# External heavy-atom effect through charge-transfer delocalisation

A chromophore M with a weak singlet–triplet absorption S₀→T₁ sits next to a molecule X that carries a heavy atom. Aim: the oscillator strength and the radiative rate that X adds, as functions of the spin–orbit constant, the hopping amplitudes, the distance and the density of X.

## 1. Premises and conventions

**Units.** Orbital and spin angular momenta $\mathbf l,\mathbf s$ are in units of $\hbar$. The spin–orbit constant $\zeta$ is an energy.

**P1. Orbitals.** M has two filled orbitals $h,g$ and one empty orbital $l$. X has two filled, degenerate heavy-atom orbitals $p_x,p_y$, perpendicular to its bond axis $z$. The orbital $p_z$ is left out of the model space. All orbitals are real and orthonormal, and nuclei are fixed.

**P2. States of M.** T₁ is the triplet configuration $h\to l$, energy $E_T$. A bright singlet S is the configuration $g\to l$, energy $E_S$. Put $G=E_S-E_T>0$. Energies are measured from S₀.

**P3. Hopping.** Real matrix elements $t_{hx},t_{hy},t_{gx},t_{gy}$ connect the filled orbitals of M with those of X. The orbital $l$ does not hop.

**P4. Charge-transfer (CT) states.** Moving the hole of M to X gives the configurations $p_a\to l$, $a=x,y$, that is X⁺M⁻. Singlets and triplets share the energy $E_{CT}$. Put $\Delta=E_{CT}-E_T$, with $\Delta>\zeta/2$.

**P5. Spin–orbit coupling on X.** $H_{SO}=\zeta\sum\mathbf l\cdot\mathbf s$, summed over electrons, acts within the $p$ shell of X. Spin–orbit coupling on M supplies an intrinsic transition moment, taken as unchanged by X.

**P6. Dipole operator.** It has no matrix elements between an orbital of M and one of X. CT states then have no transition moment from S₀.

**P7. Order.** Results are taken to the lowest nonvanishing order in the hops.

## 2. Matrix elements for a hole

Let $|0\rangle$ be the closed-shell ground determinant. For a filled orbital $i$ define

$$|S_i\rangle=\tfrac1{\sqrt2}\left(c^\dagger_{l\uparrow}c_{i\uparrow}+c^\dagger_{l\downarrow}c_{i\downarrow}\right)|0\rangle,\qquad |T_i\rangle=\tfrac1{\sqrt2}\left(c^\dagger_{l\uparrow}c_{i\uparrow}-c^\dagger_{l\downarrow}c_{i\downarrow}\right)|0\rangle .$$

$|T_i\rangle$ is the triplet component with zero spin projection on $z$. In this notation T₁ is $T_h$ and the bright singlet is $S_g$.

**Hopping.** A one-electron operator obeys

$$[c^\dagger_{p\sigma}c_{q\sigma},\,c_{i\sigma}]=-\delta_{pi}\,c_{q\sigma}.$$

Hops between two different filled orbitals annihilate $|0\rangle$. The commutator is therefore all that remains:

$$\langle T_a|H|T_h\rangle=-t_{ha},\qquad \langle S_g|H|S_a\rangle=-t_{ga}.$$

The minus sign marks the motion of a hole.

**Spin–orbit coupling.** In the space $\{p_x,p_y\}$ the operators $l_x$ and $l_y$ have no matrix elements, since each of them connects to $p_z$ or gives zero. What is left is $\zeta\,l_zs_z$. From $l_z=-i\,\partial/\partial\varphi$, with $p_x\propto\cos\varphi$ and $p_y\propto\sin\varphi$,

$$A_{xy}\equiv\langle p_x|l_z|p_y\rangle=-i,\qquad A_{yx}=+i,\qquad A_{xx}=A_{yy}=0 .$$

The operator $s_z$ weights spin up with $+\tfrac12$ and spin down with $-\tfrac12$. The same commutator gives

$$H_{SO}|T_a\rangle=\frac1{\sqrt2}\left(-\frac\zeta2\sum_bA_{ab}\,c^\dagger_{l\uparrow}c_{b\uparrow}-\frac\zeta2\sum_bA_{ab}\,c^\dagger_{l\downarrow}c_{b\downarrow}\right)|0\rangle=-\frac\zeta2\sum_bA_{ab}|S_b\rangle .$$

The sign difference between the two spins turns the triplet combination into the singlet one. Hence

$$\langle S_y|H_{SO}|T_x\rangle=\frac{i\zeta}2,\qquad \langle S_x|H_{SO}|T_y\rangle=-\frac{i\zeta}2 .$$

The spin flip goes with a turn of the hole from one $p$ orbital into the other. A hole that enters and leaves through the same $p$ orbital gives no coupling.

## 3. Elimination of the CT states

Split the model space into $P=\{T_h,S_g\}$ and $Q=\{T_x,T_y,S_x,S_y\}$. The $Q$ rows of $Hc=Ec$ give

$$c_Q=(E-H_{QQ})^{-1}H_{QP}\,c_P .$$

Inserted into the row of $S_g$, this yields

$$(E-E_S-\Sigma_S)\,c_S=V\,c_T,\qquad V=H_{SQ}\,(E-H_{QQ})^{-1}\,H_{QT},$$

where $\Sigma_S=H_{SQ}(E-H_{QQ})^{-1}H_{QS}$ is of second order in the hops. $V$ is itself of second order, so by P7 the left side is taken at zeroth order: $E\to E_T$ and $\Sigma_S\to0$. Then

$$\frac{c_S}{c_T}=\frac{V}{E_T-E_S}=-\frac VG .\tag{1}$$

**The inverse.** Write $H_{QQ}=E_{CT}+W$, with $W$ the spin–orbit block of Section 2. Each CT triplet is linked to one CT singlet by an element of modulus $\zeta/2$. Acting twice therefore returns the starting state:

$$W^2=\frac{\zeta^2}4\,\mathbb 1 .$$

From $(\Delta+W)(\Delta-W)=\Delta^2-\zeta^2/4$ it follows that

$$(E_T-H_{QQ})^{-1}=-(\Delta+W)^{-1}=\frac{W-\Delta}{\Delta^2-\zeta^2/4}.$$

**The coupling.** The term $-\Delta$ conserves spin and drops out between a triplet and a singlet. The two minus signs of the hole hops cancel:

$$V=\frac{\sum_{ab}t_{gb}\,\langle S_b|W|T_a\rangle\,t_{ha}}{\Delta^2-\zeta^2/4}
=\frac{i\zeta}2\;\frac{t_{hx}t_{gy}-t_{hy}t_{gx}}{\Delta^2-\zeta^2/4}.\tag{2}$$

Write the hops as plane vectors of lengths $\beta$ and $\beta'$ with an angle $\theta$ from the first to the second:

$$(t_{hx},t_{hy})=\beta(\cos\varphi_h,\sin\varphi_h),\quad (t_{gx},t_{gy})=\beta'(\cos\varphi_g,\sin\varphi_g),\quad \theta=\varphi_g-\varphi_h .$$

Then

$$|V|=\frac\zeta2\,\frac{\beta\beta'\,|\sin\theta|}{\Delta^2-\zeta^2/4}\;\longrightarrow\;\frac\zeta2\,\frac\beta\Delta\,\frac{\beta'}\Delta\,|\sin\theta|\qquad(\zeta\ll2\Delta).\tag{3}$$

Consequences:

- Parallel hop vectors give $V=0$.
- The singlet $h\to l$, which has the same orbitals as T₁, lends no intensity: replacing $g$ by $h$ in (2) makes the numerator vanish.
- $\beta/\Delta$ is the amplitude with which the T₁ hole sits on X, at first order in the hops and for $\zeta\ll2\Delta$.

## 4. Why both denominators belong to T₁

One may instead dress both states first. The bright singlet then carries the amplitude $t_{gb}/\Delta'$ on X, with $\Delta'=E_{CT}-E_S\neq0$. The spin–orbit element between the dressed states contains $1/(\Delta\Delta')$. This is one of two contributions to the amplitude of $S_g$ in T₁. To first order in $\zeta$, and for one path $a\to b$ with $w=\langle S_b|W|T_a\rangle\,t_{ha}t_{gb}$:

- through the dressed bright singlet: $-\dfrac{w}{\Delta\Delta'G}$;
- through the dressed CT singlet, which holds the amplitude $-t_{gb}/\Delta'$ of $S_g$: $\left(-\dfrac1\Delta\right)\left(\dfrac1\Delta\right)\left(-\dfrac1{\Delta'}\right)w=+\dfrac{w}{\Delta^2\Delta'}$.

Since $G=\Delta-\Delta'$,

$$-\frac{w}{\Delta\Delta'G}+\frac{w}{\Delta^2\Delta'}=-\frac{w}{\Delta^2\Delta'}\,\frac{\Delta-G}{G}=-\frac{w}{\Delta^2G}.$$

This is (1) with (2) at first order in $\zeta$. The denominator $\Delta'$ cancels, and the borrowed intensity is governed by $\Delta^2$.

## 5. Borrowed oscillator strength

By P6 the transition moment of T₁ induced by X comes from its $S_g$ component:

$$\langle0|\boldsymbol\mu|T_1\rangle_X=-\frac VG\,\boldsymbol\mu_S,\qquad \boldsymbol\mu_S=\langle0|\boldsymbol\mu|S_g\rangle .$$

S₀ itself takes up no triplet through X: the $p$ shell of the model is filled, so $H_{SO}$ has no empty orbital on X to excite into.

Convention for the oscillator strength, with $m_e$ the electron mass and $e$ the elementary charge:

$$f=\frac{2m_eE}{3e^2\hbar^2}\,|\boldsymbol\mu|^2 .$$

The ratio of the two transitions gives, for one perturber,

$$f_1=f_S\,\frac{E_T}{E_S}\,\frac{|V|^2}{G^2}
=f_S\,\frac{E_T}{E_S\,G^2}\;\frac{\zeta^2}4\;\frac{\beta^2\beta'^2\sin^2\theta}{(\Delta^2-\zeta^2/4)^2}.\tag{4}$$

For $\beta'=\beta$ and $\zeta\ll2\Delta$ this scales as $\zeta^2(\beta/\Delta)^4$. The logarithmic slope at finite $\zeta$ follows by differentiation:

$$\frac{d\ln f_1}{d\ln\zeta}=2+\frac{\zeta^2}{\Delta^2-\zeta^2/4}.\tag{5}$$

**Sublevels.** The coupling reaches the triplet component with zero spin projection on the bond axis $\mathbf n$ of X. The three triplet spin functions $T_u$ transform as the components of a Cartesian vector, so this component is $\sum_un_uT_u$. The coupling to $T_u$ is $n_uV$. As $\sum_un_u^2=1$, the strength summed over sublevels is (4) for every orientation of the bond.

## 6. Distance

**P8.** Both hops depend on the M–X distance $r$ through one exponential, starting from the contact distance $r_c$:

$$\beta(r)=\beta_c\,e^{-\kappa(r-r_c)},\qquad \beta'(r)=\beta'_c\,e^{-\kappa(r-r_c)},$$

and $\Delta$ does not depend on $r$.

$V$ contains two hops and $f_1$ contains $|V|^2$. Hence

$$V\propto e^{-2\kappa(r-r_c)},\qquad f_1(r)=f_1(r_c)\,e^{-4\kappa(r-r_c)} .\tag{6}$$

The intensity falls by a factor $e$ over the length $1/(4\kappa)$.

## 7. Many perturbers

**P9.** The perturbers have a uniform mean number density $[X]$ for $r>r_c$ and none inside. They do not hop among themselves. For each of them the angles $\varphi_h$ and $\varphi_g$ are independent and uniform on a full circle, and independent of its position, its bond axis and all other perturbers.

**Additive amplitudes.** Each X brings its own CT states, and those of different X are uncoupled. The matrix $E-H_{QQ}$ is block diagonal, so the couplings add. The moment to sublevel $u$ is

$$\mathbf d_u=\mathbf d_u^{(0)}-\frac{\boldsymbol\mu_S}G\sum_jn_{j,u}V_j ,$$

with $\mathbf d_u^{(0)}$ the intrinsic moment.

**Average of the square.** The difference of two independent uniform angles is uniform on the circle, so

$$\overline{\sin\theta}=0,\qquad \overline{\sin^2\theta}=\tfrac12 .$$

Since $V_j\propto\sin\theta_j$, the cross terms between $\mathbf d_u^{(0)}$ and $V_j$ average to zero. So do those between $V_j$ and $V_k$ with $j\ne k$. The squares remain:

$$\sum_u\overline{|\mathbf d_u|^2}=\sum_u|\mathbf d_u^{(0)}|^2+\frac{|\boldsymbol\mu_S|^2}{G^2}\sum_j\overline{|V_j|^2}.$$

**Sum over positions.** For a uniform mean density the mean of $\sum_jF(r_j)$ is $[X]\int F\,d^3r$. Let $f_c$ be $f_1(r_c)$ at $\theta=\pi/2$. Then

$$f=f_0+f_X[X],\qquad f_X=\tfrac12f_c\,v,\qquad v=\int_{r_c}^\infty4\pi r^2e^{-4\kappa(r-r_c)}dr .\tag{7}$$

With $q=4\kappa$ and $r=r_c+s$, expand $r^2=r_c^2+2r_cs+s^2$ and use $\int_0^\infty s^ne^{-qs}ds=n!/q^{n+1}$:

$$v=4\pi\left(\frac{r_c^2}q+\frac{2r_c}{q^2}+\frac2{q^3}\right).\tag{8}$$

**What linearity rests on.** Suppose the angular average of $\mathbf n_jV_j$ were some $\bar{\mathbf v}(\mathbf r)\neq0$. For independently placed perturbers, the pairs $j\ne k$ would then add a term proportional to $[X]^2\,|\int\bar{\mathbf v}\,d^3r|^2$. The cross term with $\mathbf d_u^{(0)}$ could change the linear coefficient. Under P9 both vanish.

## 8. Radiative rate

Take the photon field of vacuum (refractive index 1). Spontaneous emission from one sublevel has the rate

$$k_u=\frac{E_T^3\,|\mathbf d_u|^2}{3\pi\varepsilon_0\hbar^4c^3}.$$

With equal populations of the three sublevels the rate is $\tfrac13\sum_uk_u$. Replacing the squared moments by $f$,

$$k=C f,\qquad C=\frac{e^2E_T^2}{6\pi\varepsilon_0m_e\hbar^2c^3}.\tag{9}$$

Because (9) is linear in $f$, (7) carries over:

$$\boxed{\,k=k_0+k_X[X],\qquad k_0=Cf_0,\qquad k_X=\tfrac12\,C f_c\,v\,}\tag{10}$$

Here $k$ is the mean radiative rate over all surroundings. If each molecule keeps its surroundings and decays by emission, the mean population $\overline{e^{-k_jt}}$ has the initial slope $-\overline{k_j}=-k$.

## 9. Numerical illustration: a model of naphthalene in ethyl iodide

The chromophore is a model aromatic with the levels $h,g,l$. Each solvent molecule carries one iodine $5p$ pair $p_x,p_y$ perpendicular to its C–I bond. All parameters below are assumed. The results are those of the model and not measured properties of the two substances.

| Assumed parameter | Value |
|---|---|
| $\zeta$ | 0.6 eV |
| $E_T$ | 2.6 eV |
| $E_S$ | 5.5 eV |
| $E_{CT}$ | 6.0 eV |
| $\beta_c$ | 0.25 eV |
| $\beta'_c$ | 0.25 eV |
| $r_c$ | 0.4 nm |
| $\kappa$ | 10 nm⁻¹ |
| $[X]$ | 7 nm⁻³ |
| $f_S$ | 1 |
| $f_0$ | 2 × 10⁻⁹ |

**Step 1, gaps.** $\Delta=E_{CT}-E_T=$ 3.40 eV and $G=E_S-E_T=$ 2.90 eV. The hole amplitude on X at contact is $\beta_c/\Delta=$ 0.0735.

**Step 2, coupling at contact.** From (3) with $\theta=\pi/2$: $|V|=$ 1.63 meV.

**Step 3, singlet admixture.** From (1): $|c_S/c_T|=$ 5.637 × 10⁻⁴. Diagonalising the six-state Hamiltonian of $P$ and $Q$ with the same parameters gives 5.576 × 10⁻⁴. The difference is of higher order in the hops.

**Step 4, one perturber.** From (4): $f_c=$ 1.50 × 10⁻⁷. The slope (5) is 2.03, close to the value 2 of a pure $\zeta^2$ law.

**Step 5, effective volume.** The decay length of the intensity is $1/(4\kappa)=$ 0.0250 nm, and (8) gives $v=$ 0.0569 nm³. The weighted number of perturbers is $[X]\,v=$ 0.399.

**Step 6, absorption.** From (7): $f_X=$ 4.28 × 10⁻⁹ nm³, so the induced part is $f_X[X]=$ 2.99 × 10⁻⁸. The total S₀→T₁ oscillator strength is $f=$ 3.19 × 10⁻⁸, which is 16.0 times the intrinsic $f_0$.

The total strength stays near the intrinsic $f_0$ at small $\zeta$ and approaches the steeply rising induced part at large $\zeta$; the two parts are equal at $\zeta=$ 0.156 eV. Plotted are $f$, $f_X[X]$ and $f_0$ from (7) against the spin–orbit constant of X, with $[X]=$ 7 nm⁻³ and all other parameters held at their values in the table.

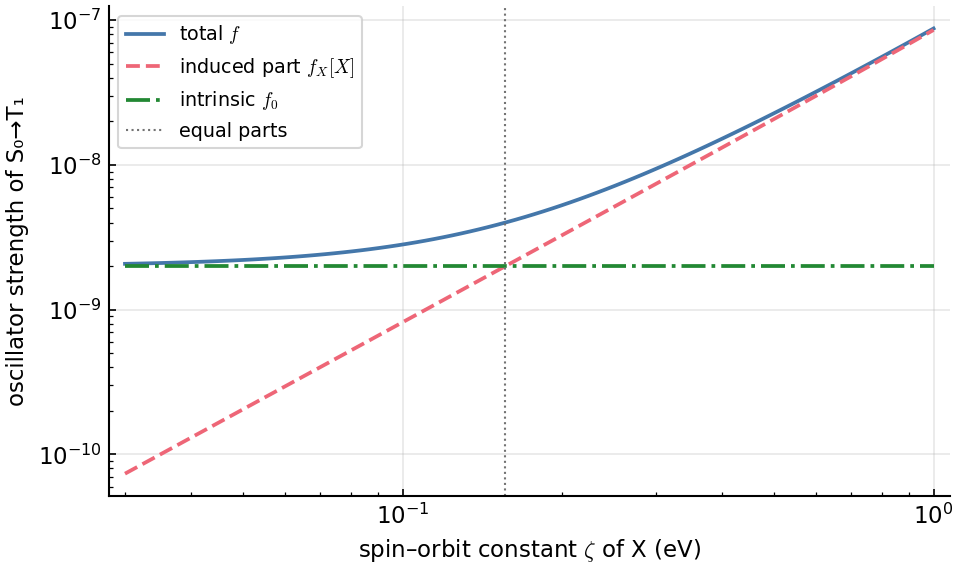

**Step 7, radiative rate.** From (9) and (10): $k_0=$ 0.196 s⁻¹ and $k_X=$ 0.418 nm³ s⁻¹. In the model liquid

$$k=k_0+k_X[X]$$

has the value 3.12 s⁻¹.